# Exponential loss of threading dislocations in cyclically annealed germanium on silicon

**Result.** A relaxed Ge(001) film on a thick Si substrate is cycled between two temperatures. Let $\rho$ be the number of threading dislocations (threads) per film area, $D$ the plastic strain accumulated per cycle, $b_\text{eff}$ the strain-relieving Burgers component and $r$ the capture radius. After $N$ cycles

$$\rho_N=\rho_0\,e^{-\kappa N},\qquad \kappa=\frac{c\,r\,D}{b_\text{eff}},\qquad c=\frac{2+\sqrt2}{4}.$$

The fractional loss per cycle, $1-e^{-\kappa}$, does not depend on $\rho$.

**Conventions.** Strain is in-plane and biaxial, and tension is positive. $D$ sums the magnitudes of the plastic strain in the cooling and the heating half of a cycle, so opposite signs do not cancel. The accumulated plastic strain is $S$, with $dS=|d\varepsilon_\text{pl}|\ge 0$. The path $\ell$ of a thread is its total glide length in plan view, also counted without sign.

**Premises.**

1. The in-plane size of the film follows the substrate. Strains are kept to first order, and expansion coefficients are constant.
2. The film is elastic up to a biaxial stress of magnitude $\sigma_y$, equal in tension and compression and independent of temperature. Beyond it the film flows at constant stress.
3. All threads carry the plastic strain. Their speed depends on the magnitude of the resolved shear stress. None are created or pinned.
4. The Burgers vectors are the eight signed vectors $\tfrac a2\langle101\rangle$ inclined to the film plane, where $a$ is the lattice parameter. Each has two {111} glide planes, which makes sixteen classes of threads, equally populated at the start.
5. In plan view a thread is represented by a point. Positions are uncorrelated at every instant, including after a reversal of glide. Two threads with opposite Burgers vectors annihilate when they come within $r$. No other reaction occurs.

The line sense of every thread points from the substrate to the surface.

## Problem 1. Plastic strain per cycle

The temperature runs from $T_\text{hi}$ to $T_\text{lo}$ and back. At the start the film is at $T_\text{hi}$ and at its compressive flow limit. Find $D$ from the expansion coefficients, the cubic elastic constants and $\sigma_y$.

### Solution

**Statement.** With $\Delta=(\alpha_\text{Ge}-\alpha_\text{Si})(T_\text{hi}-T_\text{lo})$, where $\alpha_\text{Ge}>\alpha_\text{Si}$, and

$$\varepsilon_y=\frac{\sigma_y}{M},\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},$$

the plastic strain per cycle is

$$D=2(\Delta-2\varepsilon_y)\quad\text{for }\Delta>2\varepsilon_y,\qquad D=0\quad\text{otherwise}.$$

**Proof.** First the modulus. In a (001) film under equal in-plane strains $\varepsilon$ the surface carries no normal stress:

$$0=2C_{12}\varepsilon+C_{11}\varepsilon_{zz},\qquad \varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\varepsilon .$$

The in-plane stress is then $\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}=M\varepsilon$. The flow limits therefore lie at elastic strains $\pm\varepsilon_y$.

Next the cycle. The total in-plane strain of the film equals the thermal strain of silicon. The elastic strain $\varepsilon$ thus obeys

$$d\varepsilon=(\alpha_\text{Si}-\alpha_\text{Ge})\,dT-d\varepsilon_\text{pl}.$$

On cooling, $dT<0$ and the first term is positive, so the film is driven towards tension. It starts at $-\varepsilon_y$. The first part $2\varepsilon_y$ of the thermal mismatch carries it elastically to $+\varepsilon_y$. The rest, $\Delta-2\varepsilon_y$, is plastic.

On heating, the same steps occur with reversed signs, and the film returns to $-\varepsilon_y$. The next cycle starts from the same state. Two equal half-cycles give $D$. If $\Delta\le2\varepsilon_y$, the opposite flow limit is not passed and $D=0$.

**Consequence.** Plastic strain requires a temperature span greater than

$$\Delta T_y=\frac{2\sigma_y}{M(\alpha_\text{Ge}-\alpha_\text{Si})}.$$

## Problem 2. Glide path needed for a plastic strain

Find the path $d\ell$ that each thread glides when the film takes up the plastic strain $dS$, and find $b_\text{eff}$.

### Solution

**Statement.** With $b=a/\sqrt2$ the length of the Burgers vector,

$$d\ell=\frac{2\,dS}{b_\text{eff}\,\rho},\qquad b_\text{eff}=\frac b2 .$$

**Proof.** A thread that glides by $d\ell$ changes the length of its misfit segment at the interface by $d\ell$. Per film area this is a line length $\rho\,d\ell$. The two glide planes of each Burgers vector meet the interface along $[1\bar10]$ and $[110]$, so each of these directions receives half the length, $\rho\,d\ell/2$.

Length per area of parallel lines equals the number of lines crossed per unit distance normal to them. Each line contributes its in-plane edge component $b_\text{eff}$ to the strain along that normal. Hence

$$dS=\frac{b_\text{eff}\,\rho\,d\ell}{2},$$

which rearranges to the stated path.

For the edge component, take lines along $[1\bar10]$, with normal $\hat n=[110]/\sqrt2$. With the line sense chosen so that the edge component is positive, the four possible Burgers vectors are

$$\tfrac a2[101],\quad \tfrac a2[011],\quad \tfrac a2[10\bar1],\quad \tfrac a2[01\bar1].$$

Each has the component $a/(2\sqrt2)=b/2$ along $\hat n$. Their mean is $\tfrac a4[110]$, which is parallel to $\hat n$. The screw and out-of-plane components therefore cancel in the equally populated set, and biaxial strain remains.

**Consequence.** At fixed $dS$ the path varies as $1/\rho$: fewer threads must each glide farther.

## Problem 3. Annihilation along the path

Find the loss of threads per path length.

### Solution

**Statement.**

$$\frac{d\rho}{d\ell}=-2\,r\,w\,\rho^2,\qquad w=\frac{2+\sqrt2}{16}.$$

**Proof.** *Equal speeds.* Take $\mathbf b=\tfrac a2[101]$. Its two glide planes are $(11\bar1)$ and $(1\bar1\bar1)$, since both normals are perpendicular to $[101]$. For a biaxial stress $\sigma$ the resolved shear stress on either plane is

$$\tau=\sigma\,(\hat n_x\hat b_x+\hat n_y\hat b_y)=\frac{\sigma}{\sqrt3\sqrt2}=\frac{\sigma}{\sqrt6}.$$

The symmetry of the film gives the same magnitude for the other vectors. By premise 3 all threads have one speed.

*Relative motion.* The glide force on a thread changes sign with its Burgers vector. A thread with $\mathbf b$ has two classes of annihilation partners with $-\mathbf b$:

| Partner's glide plane | Angle between glide directions | Relative path $u\,d\ell$ |
|---|---|---|
| parallel to that of the thread | $180^\circ$ | $2\,d\ell$ |
| the other plane | $90^\circ$ | $\sqrt2\,d\ell$ |

A reversal of stress reverses all velocities and leaves $u$ unchanged.

*Encounters.* Seen from a partner class, the thread moves by $u\,d\ell$ and its capture disc sweeps the new area $2r\,u\,d\ell$. Each class has density $\rho/16$. The probability that the thread is annihilated in $d\ell$ is therefore

$$2r\,\frac{\rho}{16}\,(2+\sqrt2)\,d\ell=2\,r\,w\,\rho\,d\ell .$$

Multiplication by $\rho$ gives the number of threads lost per area. The sum runs over every thread, so both members of an annihilated pair are counted and no further factor of two enters. All classes lose the same fraction, so they remain equally populated.

**Consequence.** Integration over the path gives

$$\frac1\rho=\frac1{\rho_0}+2\,r\,w\,\ell .$$

In terms of path, the decay is hyperbolic. The exponential form arises when strain replaces path.

## Problem 4. The exponential law

Combine the two preceding results. Find $\rho_N$ and the path $L_n$ that a surviving thread glides in cycle $n$.

### Solution

**Statement.** With $c=4w$ and $\kappa=c\,r\,D/b_\text{eff}$,

$$\rho_N=\rho_0e^{-\kappa N},\qquad L_n=\frac{2D}{b_\text{eff}\,\rho_{n-1}}\;\frac{e^{\kappa}-1}{\kappa}.$$

The expression for $L_n$ holds for $\kappa>0$.

**Proof.** Insert the path of Problem 2 into the loss law of Problem 3:

$$\frac{d\rho}{dS}=-2rw\rho^2\cdot\frac{2}{b_\text{eff}\,\rho}=-\frac{4w\,r}{b_\text{eff}}\,\rho .$$

One power of $\rho$ cancels: the chance of an encounter per path is proportional to $\rho$, and the path per strain is proportional to $1/\rho$. The solution is

$$\rho(S)=\rho_0\exp\!\left(-\frac{c\,r\,S}{b_\text{eff}}\right).$$

After $N$ cycles $S=ND$, which gives $\rho_N$.

For the path, integrate $d\ell=2\,dS/(b_\text{eff}\rho)$ over cycle $n$, with $s$ the plastic strain accumulated since its start:

$$L_n=\frac{2}{b_\text{eff}\,\rho_{n-1}}\int_0^D e^{c r s/b_\text{eff}}\,ds
=\frac{2}{c\,r\,\rho_{n-1}}\left(e^\kappa-1\right).$$

Replacing $c\,r$ by $\kappa b_\text{eff}/D$ gives the stated form.

**Consequences.** Since $e^\kappa-1>\kappa$ for $\kappa>0$, the path exceeds $2D/(b_\text{eff}\rho_{n-1})$, the value for a density held fixed during the cycle. From one cycle to the next the path grows by the factor $e^\kappa$. The number of cycles that lowers the density by a factor $f>1$ is the smallest integer not below $\ln f/\kappa$, whatever the initial density.

## Problem 5. Germanium on silicon between 850 and 650 °C

A Ge film on Si starts with $\rho_0=$ 10⁹ cm⁻² and receives 10 cycles between 850 and 650 °C. Find the final density, the glide paths and the number of cycles for a tenfold reduction.

**Data.** The linear expansion coefficients are 5.7 ppm/K for Ge and 2.6 ppm/K for Si (compiled values at 293 K, Kaye and Laby Online). The model uses them over the whole cycle. The elastic constants of Ge are $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (compiled values, Råsander 2015), also taken as constant.

The model further uses an assumed flow stress $\sigma_y=$ 15 MPa, an assumed Burgers vector length $b=$ 0.4 nm and an assumed capture radius $r=$ 50 nm. The densities and paths below are therefore results of this model.

### Solution

**Statement.** The density falls to 1.76 × 10⁸ cm⁻² after 10 cycles. A tenfold reduction takes 14 cycles.

**Proof.** *Plastic strain.* The temperature span is 200 K and the expansion difference is 3.10 ppm/K, so

- the thermal mismatch per half-cycle is $\Delta=$ 6.20 × 10⁻⁴;
- the biaxial modulus is $M=$ 141 GPa;
- the flow strain is $\varepsilon_y=$ 1.06 × 10⁻⁴;
- the plastic strain per cycle is $D=$ 8.15 × 10⁻⁴.

The smallest span that produces plastic strain is $\Delta T_y=$ 68.5 K. The cycle exceeds it, so the plastic branch of Problem 1 applies.

*Loss per cycle.* The effective Burgers component is $b_\text{eff}=b/2=$ 0.200 nm, and the geometry gives $c=$ 0.854. Hence

$$\kappa=\frac{c\,r\,D}{b_\text{eff}}$$

has the value 0.174. Each cycle removes 16.0 % of the threads present at its start.

*Density.* The law $\rho_N=\rho_0e^{-\kappa N}$ gives:

| Cycles $N$ | $\rho_N/\rho_0$ | $\rho_N$ (cm⁻²) |
|---|---|---|
| 1 | 0.840 | 8.40 × 10⁸ |
| 2 | 0.706 | 7.06 × 10⁸ |
| 5 | 0.419 | 4.19 × 10⁸ |
| 10 | 0.176 | 1.76 × 10⁸ |

*Glide paths.* A surviving thread glides 0.891 µm in the first cycle and 4.26 µm in cycle 10. The plastic strain is the same in both cycles, but fewer threads share it in the later one.

*Tenfold reduction.* The condition $e^{-\kappa N}\le 1/10$ gives $N\ge\ln10/\kappa=$ 13.2. The smallest integer that satisfies it is 14.

How strongly does the surviving fraction depend on the temperature span of the cycle? The plot shows $\rho_N/\rho_0$ after 1, 5 and 10 cycles, with $\sigma_y=$ 15 MPa, $b=$ 0.4 nm and $r=$ 50 nm held fixed. Up to $\Delta T_y=$ 68.5 K no threads are lost; beyond it the fraction falls exponentially with the span, and more steeply the more cycles are run.

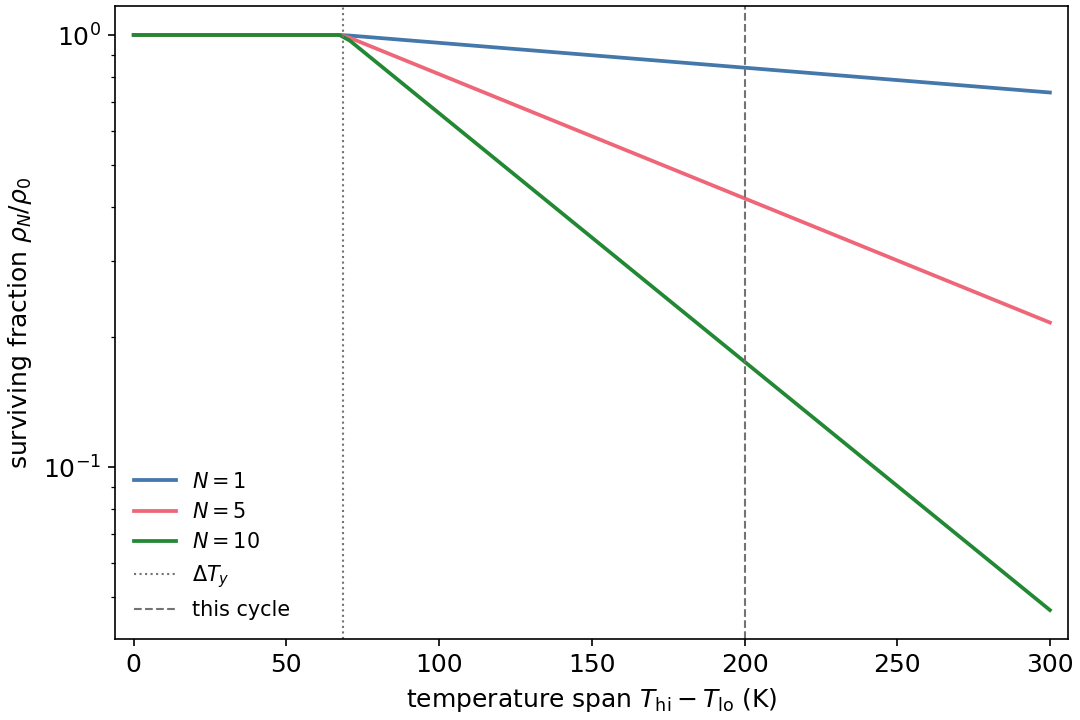

*Effect of the assumed radius.* The exponent is proportional to $r$. Doubling $r$ at fixed $D$ and $N$ squares the surviving fraction: after 10 cycles it changes from 0.176 to 0.0308.